\section*{Constant surface stress and the frequencies of a cantilever}

A uniform, strain-independent surface stress puts no net axial force on a beam with a free end. In linear one-dimensional beam theory it therefore leaves the flexural frequencies unchanged. The derivation keeps the static strain in the kinematics, so that the shifts due to length change, surface elasticity and axial restraint follow from the same equations.

\subsection*{1. Conventions and premises}

The reference state is a straight beam with unstressed bulk, of length $L$, width $b$ and thickness $h$. Its section has area $A=bh$ and second moment $I=bh^3/12$. Material points carry their reference coordinates $0\le x\le L$ and $-h/2\le z\le h/2$. The midline $z=0$ is displaced by $u(x,t)$ along the axis and by $w(x,t)$ across it. Primes denote $\partial/\partial x$, dots $\partial/\partial t$. The strain $e$ of a fibre is its change of length per reference length. Tension is positive.

\begin{itemize}
\item[P1.] \emph{Kinematics.} Motion is in the $x$--$z$ plane. Sections stay plane and normal to the midline, and each fibre keeps its distance $z$ from the midline.
\item[P2.] \emph{One dimension.} The energy depends on the axial strain of the fibres alone, right up to the clamp. Lateral stresses, including those from a clamp that restrains the width, are not part of the model. The bulk stores $Ee^2/2$ per reference volume, with $E$ the Young's modulus along the axis.
\item[P3.] \emph{Surfaces.} The faces $z=\pm h/2$ are massless membranes bonded to the bulk. Each stores $\tau e+Se^2/2$ per reference area, so that its surface stress (axial force per reference width) is $\tau+Se$. The residual stress $\tau$ and the surface modulus $S$, both in N/m, are uniform and equal on the two faces. \emph{Constant surface stress} means $S=0$. The side and end faces store no energy.
\item[P4.] \emph{Inertia.} The mass $m=\rho A$ per reference length, with $\rho$ the density, moves with the midline. There is no rotary inertia, no damping and no applied load.
\item[P5.] \emph{Supports.} The end $x=0$ is clamped: $u=w=w'=0$. The tip $x=L$ is free to deflect and rotate. An axial spring of energy $k\,u(L)^2/2$ acts on it, with $k\ge0$. The cantilever is the case $k=0$; the limit $k\to\infty$ holds the tip axially.
\item[P6.] \emph{Small vibrations.} The energy is expanded to second order in the displacement from the rest state. All fibres keep a positive length.
\end{itemize}

\subsection*{2. Strain and energy}

The midline lies at $\mathbf r_0=(x+u,\,w)$. Define its stretch $\lambda$ and its angle $\theta$ by
\begin{equation}
\lambda\cos\theta=1+u',\qquad \lambda\sin\theta=w'.
\label{eq:kin}
\end{equation}
The unit tangent is $\mathbf t=(\cos\theta,\sin\theta)$ and the unit normal is $\mathbf n=(-\sin\theta,\cos\theta)$. Hence $\mathbf r_0'=\lambda\mathbf t$ and $\mathbf n'=-\theta'\mathbf t$. By P1 the fibre at height $z$ lies at $\mathbf r=\mathbf r_0+z\mathbf n$, so $\mathbf r'=(\lambda-z\theta')\,\mathbf t$. Its strain is
\begin{equation}
e(z)=\varepsilon-z\kappa,\qquad \varepsilon=\lambda-1,\qquad \kappa=\theta'.
\label{eq:strain}
\end{equation}

Integrate the bulk energy over the section. The cross term is odd in $z$ and drops out:
\begin{equation}
b\int_{-h/2}^{h/2}\tfrac12E(\varepsilon-z\kappa)^2\,dz=\tfrac12EA\,\varepsilon^2+\tfrac12EI\,\kappa^2 .
\end{equation}
The faces have strains $e_\pm=\varepsilon\mp h\kappa/2$, with $e_++e_-=2\varepsilon$ and $e_+^2+e_-^2=2\varepsilon^2+h^2\kappa^2/2$. By P3 they contribute
\begin{equation}
b\sum_\pm\left(\tau e_\pm+\tfrac12Se_\pm^2\right)=2b\tau\,\varepsilon+bS\,\varepsilon^2+\tfrac14bSh^2\kappa^2 .
\end{equation}
The sum is the elastic energy per reference length,
\begin{equation}
W(\varepsilon,\kappa)=\tfrac12K\varepsilon^2+\tfrac12B\kappa^2+2b\tau\,\varepsilon ,
\label{eq:W}
\end{equation}
with the axial and bending stiffnesses
\begin{equation}
K=EA\left(1+\frac{2S}{Eh}\right),\qquad B=EI\left(1+\frac{6S}{Eh}\right).
\label{eq:KB}
\end{equation}
Both are taken positive. The stress $\tau$ is absent from $B$: bending lengthens one face by as much as it shortens the other, so the work done against $\tau$ sums to zero.

The net axial force on a section is
\begin{equation}
N=\frac{\partial W}{\partial\varepsilon}=N_b+N_s,\qquad N_b=EA\,\varepsilon,\qquad N_s=2b(\tau+S\varepsilon).
\label{eq:N}
\end{equation}
The bulk carries $N_b$ and the two faces carry $N_s$. The total potential and kinetic energies are
\begin{equation}
U=\int_0^LW\,dx+\tfrac12k\,u(L)^2,\qquad T=\tfrac12m\int_0^L(\dot u^2+\dot w^2)\,dx .
\label{eq:UT}
\end{equation}

\subsection*{3. The rest state}

$U$ is even in $w$, so a straight state $w=0$ is stationary with respect to $w$. In that state $\varepsilon=u'$. Vary $u$ with $\delta u(0)=0$ and integrate by parts:
\begin{equation}
\delta U=-\int_0^LN'\,\delta u\,dx+\bigl[N(L)+k\,u(L)\bigr]\delta u(L).
\end{equation}
Equilibrium requires $N'=0$ and $N(L)=-k\,u(L)$. The first condition makes the force a constant $N_0$, and by \eqref{eq:N} the strain a constant $\varepsilon_0$. Then $u(L)=\varepsilon_0L$, and the second condition reads $K\varepsilon_0+2b\tau=-kL\varepsilon_0$. Therefore
\begin{equation}
\varepsilon_0=-\frac{2b\tau}{K+kL},\qquad N_0=2b\tau\,\frac{kL}{K+kL}.
\label{eq:rest}
\end{equation}
Write $\lambda_0=1+\varepsilon_0$. For the cantilever, $k=0$:
\begin{equation}
N_0=0,\qquad N_b=-N_s,\qquad \varepsilon_0=-\frac{2\tau}{Eh+2S}.
\label{eq:free}
\end{equation}
Faces in tension shorten the beam until the compression of the bulk balances them. Faces in compression lengthen it. For $S=0$ the bulk stress is $E\varepsilon_0=-2\tau/h$.

With $k=0$, completing the square in \eqref{eq:W} gives
\begin{equation}
W=\tfrac12K(\varepsilon-\varepsilon_0)^2+\tfrac12B\kappa^2-\tfrac12K\varepsilon_0^2 .
\label{eq:square}
\end{equation}
The straight state $\varepsilon=\varepsilon_0$, $\kappa=0$ minimises $W$ at every $x$. Within P1--P5 a cantilever with equal face stresses therefore does not buckle, for either sign of $\tau$.

\subsection*{4. Small vibrations}

Put $u=\varepsilon_0x+v$, with $v$ and $w$ small. From \eqref{eq:kin},
\begin{align}
\lambda&=\sqrt{(\lambda_0+v')^2+w'^2}=\lambda_0+v'+\frac{w'^2}{2\lambda_0}+O(3),\label{eq:lam}\\
\kappa&=\left(\arctan\frac{w'}{\lambda_0+v'}\right)'=\frac{w''}{\lambda_0}+O(2),
\end{align}
where $O(n)$ denotes terms of degree $n$ and higher in $v$ and $w$. In terms of $\Delta\varepsilon=\lambda-\lambda_0$, equation \eqref{eq:W} is
\begin{equation}
W=W_0+N_0\,\Delta\varepsilon+\tfrac12K\,\Delta\varepsilon^2+\tfrac12B\kappa^2 ,
\label{eq:Wexp}
\end{equation}
with $W_0$ the rest value. The term in $N_0$ is linear in $\Delta\varepsilon$ and needs \eqref{eq:lam} to second order. The two squares need their arguments to first order. Thus
\begin{equation}
W=W_0+N_0v'+\tfrac12Kv'^2+\frac{N_0}{2\lambda_0}\,w'^2+\frac{B}{2\lambda_0^2}\,w''^2+O(3).
\label{eq:W2}
\end{equation}
The term $N_0v'$ integrates to $N_0v(L)$. The spring supplies the linear term $k\varepsilon_0L\,v(L)$, and the two cancel by \eqref{eq:rest}. No term couples $v$ to $w$, so the flexural motion separates. Its potential energy is
\begin{equation}
U_w=\int_0^L\left(\frac{B}{2\lambda_0^2}\,w''^2+\frac{N_0}{2\lambda_0}\,w'^2\right)dx .
\label{eq:Uw}
\end{equation}
Vary $w$, and integrate by parts twice in the first term and once in the second:
\begin{align}
\delta U_w={}&\int_0^L\left(\frac{B}{\lambda_0^2}w''''-\frac{N_0}{\lambda_0}w''\right)\delta w\,dx\nonumber\\
&+\left[\frac{B}{\lambda_0^2}w''\,\delta w'-\left(\frac{B}{\lambda_0^2}w'''-\frac{N_0}{\lambda_0}w'\right)\delta w\right]_0^L .
\end{align}
Hamilton's principle with the kinetic energy \eqref{eq:UT} gives the equation of motion
\begin{equation}
m\ddot w+\frac{B}{\lambda_0^2}\,w''''-\frac{N_0}{\lambda_0}\,w''=0 .
\label{eq:eom}
\end{equation}
At the clamp $\delta w=\delta w'=0$. At the tip both variations are arbitrary, so the moment and the transverse force vanish there:
\begin{equation}
w''(L)=0,\qquad \frac{B}{\lambda_0^2}\,w'''(L)-\frac{N_0}{\lambda_0}\,w'(L)=0 .
\label{eq:bc}
\end{equation}

\subsection*{5. The cancellation}

A force $N$ along a line of slope $w'/\lambda_0$ has the transverse component $Nw'/\lambda_0$. The difference between the two ends of an element is a transverse load $Nw''/\lambda_0$ per reference length. Split the last term of \eqref{eq:eom} in this way into a surface load $q_s$ and a bulk load $q_b$. For $k=0$ and $S=0$, equation \eqref{eq:free} gives
\begin{equation}
q_s=\frac{2b\tau}{\lambda_0}\,w'',\qquad q_b=\frac{EA\,\varepsilon_0}{\lambda_0}\,w''=-\frac{2b\tau}{\lambda_0}\,w'' .
\label{eq:cancel}
\end{equation}
The sum is zero at every point and for every shape $w$. The tip condition \eqref{eq:bc} contains the same sum $N_0=N_s+N_b$, so the surface and bulk forces cancel there as well.

\subsection*{6. Frequencies}

Set $\xi=x/L$ and $w=\phi(\xi)\cos\omega t$. Primes on $\phi$ denote $d/d\xi$. Equations \eqref{eq:eom} and \eqref{eq:bc}, with the clamp conditions, become
\begin{gather}
\phi''''-p\,\phi''=\Lambda\phi,\qquad p=\frac{\lambda_0N_0L^2}{B},\qquad \Lambda=\frac{m\omega^2\lambda_0^2L^4}{B},\label{eq:eig}\\
\phi(0)=\phi'(0)=0,\qquad \phi''(1)=0,\qquad \phi'''(1)-p\,\phi'(1)=0 .\label{eq:eigbc}
\end{gather}
Multiply \eqref{eq:eig} by $\phi$ and integrate by parts. The boundary terms vanish by \eqref{eq:eigbc}, which leaves the Rayleigh quotient
\begin{equation}
\Lambda=\frac{\int_0^1\phi''^2\,d\xi+p\int_0^1\phi'^2\,d\xi}{\int_0^1\phi^2\,d\xi}.
\label{eq:ray}
\end{equation}

For the cantilever $p=0$, whatever the value of $\tau$. Then $\Lambda>0$; write $\Lambda=\beta^4$. The solutions that meet the clamp conditions are
\begin{equation}
\phi=a_1(\cosh\beta\xi-\cos\beta\xi)+a_2(\sinh\beta\xi-\sin\beta\xi).
\label{eq:mode}
\end{equation}
The two tip conditions give
\begin{align}
a_1(\cosh\beta+\cos\beta)+a_2(\sinh\beta+\sin\beta)&=0,\label{eq:ratio}\\
a_1(\sinh\beta-\sin\beta)+a_2(\cosh\beta+\cos\beta)&=0 .
\end{align}
The determinant is $2(1+\cos\beta\cosh\beta)$, so the eigenvalues follow from
\begin{equation}
1+\cos\beta_n\cosh\beta_n=0 .
\end{equation}
The first roots are $\beta_1=1.8751$, $\beta_2=4.6941$ and $\beta_3=7.8548$. For each root, \eqref{eq:ratio} fixes $a_2/a_1$, so each eigenvalue is simple. Neither the roots nor the mode shapes contain $\tau$. From the definition of $\Lambda$,
\begin{equation}
\omega_n=\frac{\beta_n^2}{\lambda_0L^2}\sqrt{\frac Bm}.
\label{eq:omega}
\end{equation}
The beam with $\tau=S=0$ has $\omega_n^0=(\beta_n^2/L^2)\sqrt{EI/m}$. With \eqref{eq:KB} and \eqref{eq:free},
\begin{equation}
\frac{\omega_n}{\omega_n^0}=\frac{\sqrt{1+6S/(Eh)}}{1+\varepsilon_0},\qquad \varepsilon_0=-\frac{2\tau}{Eh+2S}.
\label{eq:main}
\end{equation}

Now take $S=0$, and measure the surface force against the bending stiffness by
\begin{equation}
p_s=\frac{2b\tau L^2}{EI}=\frac{24\,\tau L^2}{Eh^3},\qquad\text{so that}\qquad \varepsilon_0=-\frac{p_s}{12}\,\frac{h^2}{L^2}.
\label{eq:ps}
\end{equation}
\emph{Linear beam theory} refers the motion to the reference dimensions: it sets $\lambda_0=1$ in \eqref{eq:eom} and \eqref{eq:bc} and keeps the bulk force $EA\varepsilon_0$ in $N_0$. By \eqref{eq:ps} this is the slender limit $h/L\to0$ at fixed $p_s$.

\medskip\noindent\textbf{Result.} Under P1--P6, with a free tip ($k=0$) and constant surface stress ($S=0$), linear beam theory gives
\begin{equation}
\omega_n=\omega_n^0\qquad\text{for every mode $n$ and every $p_s$.}
\label{eq:result}
\end{equation}
In particular this theory has no frequency shift linear in $\tau$.

\subsection*{7. Axial restraint: the size of the cancelled term}

Keep $S=0$ and linear beam theory, and let $k>0$. By \eqref{eq:rest} the load parameter is
\begin{equation}
p=p_s\,\frac{kL}{EA+kL}.
\end{equation}
By Rayleigh's principle the quotient \eqref{eq:ray} is stationary at an eigenfunction, among functions that meet the clamp conditions. The change of $\phi$ with $p$ therefore does not enter $\Lambda$ at first order. Insert the mode $\phi_n$ for $p=0$, and use $\int_0^1\phi_n''^2\,d\xi=\beta_n^4\int_0^1\phi_n^2\,d\xi$:
\begin{equation}
\Lambda_n=\beta_n^4\left[1+c_np+O(p^2)\right],\qquad c_n=\frac{\int_0^1\phi_n'^2\,d\xi}{\int_0^1\phi_n''^2\,d\xi}>0 .
\label{eq:cn}
\end{equation}
Since $\omega\propto\sqrt\Lambda$, the shift $\Delta\omega_n=\omega_n-\omega_n^0$ is, to first order,
\begin{equation}
\frac{\Delta\omega_n}{\omega_n^0}=\tfrac12c_np=12\,c_n\,\frac{\tau L^2}{Eh^3}\,\frac{kL}{EA+kL}.
\label{eq:load}
\end{equation}
Quadrature of \eqref{eq:mode} with \eqref{eq:ratio} gives $c_1=0.3760$. A tip that is held axially has $\varepsilon_0=0$: the bulk stays unstressed, and the faces produce the whole shift $c_np_s/2$. On releasing the tip, the bulk adds $-c_np_s/2$, and \eqref{eq:result} is recovered.

For a beam clamped at both ends at the distance $L$, replace the tip conditions by $u=w=w'=0$. Again $\varepsilon_0=0$ and $p=p_s$. The conditions $\phi(1)=\phi'(1)=0$ applied to \eqref{eq:mode} give
\begin{equation}
\cos\bar\beta_n\cosh\bar\beta_n=1,\qquad \frac{a_2}{a_1}=-\frac{\cosh\bar\beta_n-\cos\bar\beta_n}{\sinh\bar\beta_n-\sin\bar\beta_n},
\end{equation}
where the bar marks this support. The boundary terms leading to \eqref{eq:ray} still vanish, so \eqref{eq:cn} holds with the new modes. The lowest has $\bar\beta_1=4.7300$ and $\bar c_1=0.02458$, and its first-order shift is
\begin{equation}
\frac{\Delta\bar\omega_1}{\bar\omega_1^0}=12\,\bar c_1\,\frac{\tau L^2}{Eh^3},\qquad \bar\omega_1^0=\frac{\bar\beta_1^2}{L^2}\sqrt{\frac{EI}{m}}.
\label{eq:bridge}
\end{equation}

\subsection*{8. Shifts that remain with a free tip}

\paragraph{Length change.} For $S=0$, equation \eqref{eq:main} gives
\begin{equation}
\frac{\Delta\omega_n}{\omega_n^0}=\frac1{\lambda_0}-1=\frac{2\tau}{Eh}+O(\varepsilon_0^2).
\label{eq:geo}
\end{equation}
This term is geometric. The beam at rest has length $\lambda_0L$ and mass $m/\lambda_0$ per unit of that length. Its curvature is $\kappa/\lambda_0$ and its moment is $B\kappa$, so its moment per curvature is $\lambda_0B$. The formula for an unstressed beam with these three values gives
\begin{equation}
\frac{\beta_n^2}{(\lambda_0L)^2}\sqrt{\frac{\lambda_0B}{m/\lambda_0}}=\frac{\beta_n^2}{\lambda_0L^2}\sqrt{\frac Bm},
\end{equation}
which is \eqref{eq:omega}. The cancelled term $c_np_s/2$ exceeds the first-order term of \eqref{eq:geo} by the factor $6c_n(L/h)^2$.

\paragraph{Surface elasticity.} For $\tau=0$, expansion of \eqref{eq:main} gives the first-order shift $3S/(Eh)$. It comes from the change of $B$, and the balance of axial forces does not remove it.

\paragraph{Nonlinear bulk.} Replace \eqref{eq:W} by any smooth $W(\varepsilon,\kappa)$ that is even in $\kappa$. The argument of Section 3 still gives $N_0=\partial W/\partial\varepsilon=0$ for $k=0$. Evenness removes the terms linear in $\kappa$, so \eqref{eq:Wexp} holds to second order with $K=\partial^2W/\partial\varepsilon^2$ and $B=\partial^2W/\partial\kappa^2$ taken at rest. The cancellation and \eqref{eq:omega} therefore hold for any such law with $K,B>0$.

Add, for instance, $\gamma Ee^3/6$ to the bulk energy density, with $\gamma$ a pure number. Integration over the section adds $\gamma E(A\varepsilon^3+3I\varepsilon\kappa^2)/6$ to $W$, and hence $\gamma\varepsilon_0EI$ to $B$. To first order in $\tau/(Eh)$ and $S/(Eh)$ the rest strain is still $-2\tau/(Eh)$. Expanding \eqref{eq:omega},
\begin{equation}
\frac{\Delta\omega_n}{\omega_n^0}=\frac{3S}{Eh}+\left(\frac\gamma2-1\right)\varepsilon_0=\frac{3S+(2-\gamma)\,\tau}{Eh}.
\label{eq:all}
\end{equation}
This shift is the same for all modes and independent of $L$. The restraint shift \eqref{eq:load} depends on the mode and, for a held tip, grows as $L^2$.

\paragraph{Unequal faces.} Return to P2 with $S=0$, and give the faces the stresses $\tau\pm\Delta\tau/2$. This adds $-bh\,\Delta\tau\,\kappa/2$ to \eqref{eq:W}. Completing the square in $\kappa$ as well gives an arc as the rest state, with $\kappa_0=6\Delta\tau/(Eh^2)$, the same $\varepsilon_0$ and $N_0=0$. The reflection $z\to-z$ reverses $\Delta\tau$ and preserves the frequencies. A frequency that is non-degenerate at $\Delta\tau=0$ is thus a smooth, even function of $\Delta\tau$ and has no term linear in it.

\subsection*{9. Numerical illustration}

Take a model silicon cantilever of thickness $h=100$~nm with its axis along [100], oxidised equally on both faces. Assume a length $L=5\,\mu\mathrm m$, a width $b=1\,\mu\mathrm m$ and a density $\rho=2300\,\mathrm{kg/m^3}$. Represent the oxidation by an assumed compressive surface stress $\tau=-0.2$~N/m, with $S=0$ and $\gamma=0$. The frequencies and shifts below are those of this model.

The compiled elastic constants of silicon are $C_{11}=165.64$~GPa and $C_{12}=63.94$~GPa (Oses 2018). Zero lateral stress requires the lateral strain $e_\perp=-C_{12}e/(C_{11}+C_{12})$. The axial stress is $C_{11}e+2C_{12}e_\perp$, so
\begin{equation}
E=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}=130\ \mathrm{GPa}.
\end{equation}
The unstressed fundamental frequency is $f_1^0=\omega_1^0/2\pi=4.86$~MHz. With both ends clamped it is $30.9$~MHz.

The faces carry $N_s=-400$~nN. The free cantilever stretches by $\varepsilon_0=3.08 \times 10^{-5}$, which puts its bulk under a tension of $4$~MPa and gives $N_b=400$~nN. The net force is zero. The load parameter of the faces is $p_s=-0.923$. In the relative shift of the fundamental, the faces contribute $c_1p_s/2=-0.173$ at first order and the bulk contributes $0.173$.

The table lists the shift of the fundamental for each case, relative to the unstressed beam on the same supports. The third row adds an assumed surface modulus $S=5$~N/m. The last two rows are first order in $p_s$.

\begin{center}
\begin{tabular}{llrr}
\hline
Case & Equation & $\Delta f/f^0$ & $\Delta f$ (kHz)\\
\hline
Free tip, linear beam theory & \eqref{eq:result} & $0$ & $0$\\
Free tip, length change kept & \eqref{eq:geo} & $-3.08 \times 10^{-5}$ & $-0.149$\\
Free tip, length change and $S$ & \eqref{eq:main} & $0.00112$ & $5.45$\\
Tip held axially & \eqref{eq:load} & $-0.173$ & $-843$\\
Both ends clamped & \eqref{eq:bridge} & $-0.0113$ & $-351$\\
\hline
\end{tabular}
\end{center}

With the tip held axially, the oxidation stress lowers the fundamental by $17.3$\,\% at first order. With the tip free, the bulk tension cancels this term. What remains for $S=0$ is the lowering by $149$~Hz from the length change, smaller by the factor $6c_1(L/h)^2=5600$.

The plot below shows the shift of the fundamental against $\tau$ in linear beam theory, for the same beam with $h=100$~nm, $L=5\,\mu\mathrm m$ and $S=0$. With a free tip the shift is zero at every $\tau$; with a spring $kL=EA$, and more strongly with a held tip, the numerical solution of \eqref{eq:eig} and \eqref{eq:eigbc} gives a frequency that falls under compression and rises under tension. The held-tip curve touches its first-order line \eqref{eq:load} at $\tau=0$ and lies below it on either side, while the line \eqref{eq:bridge} for two clamped ends is much flatter.

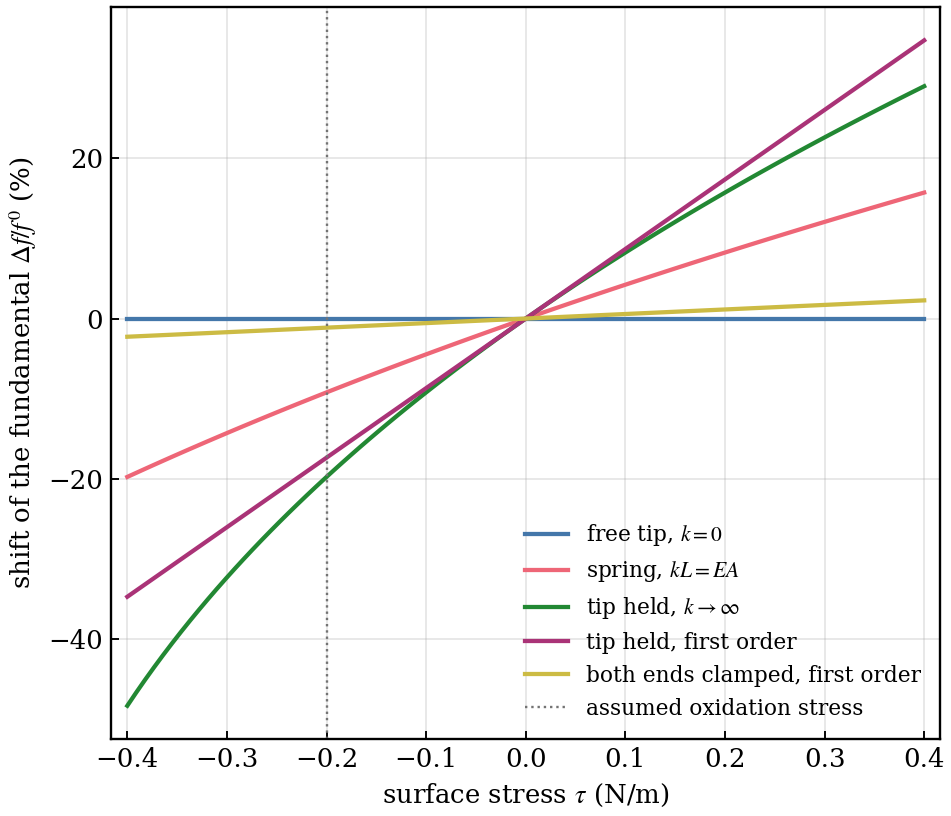

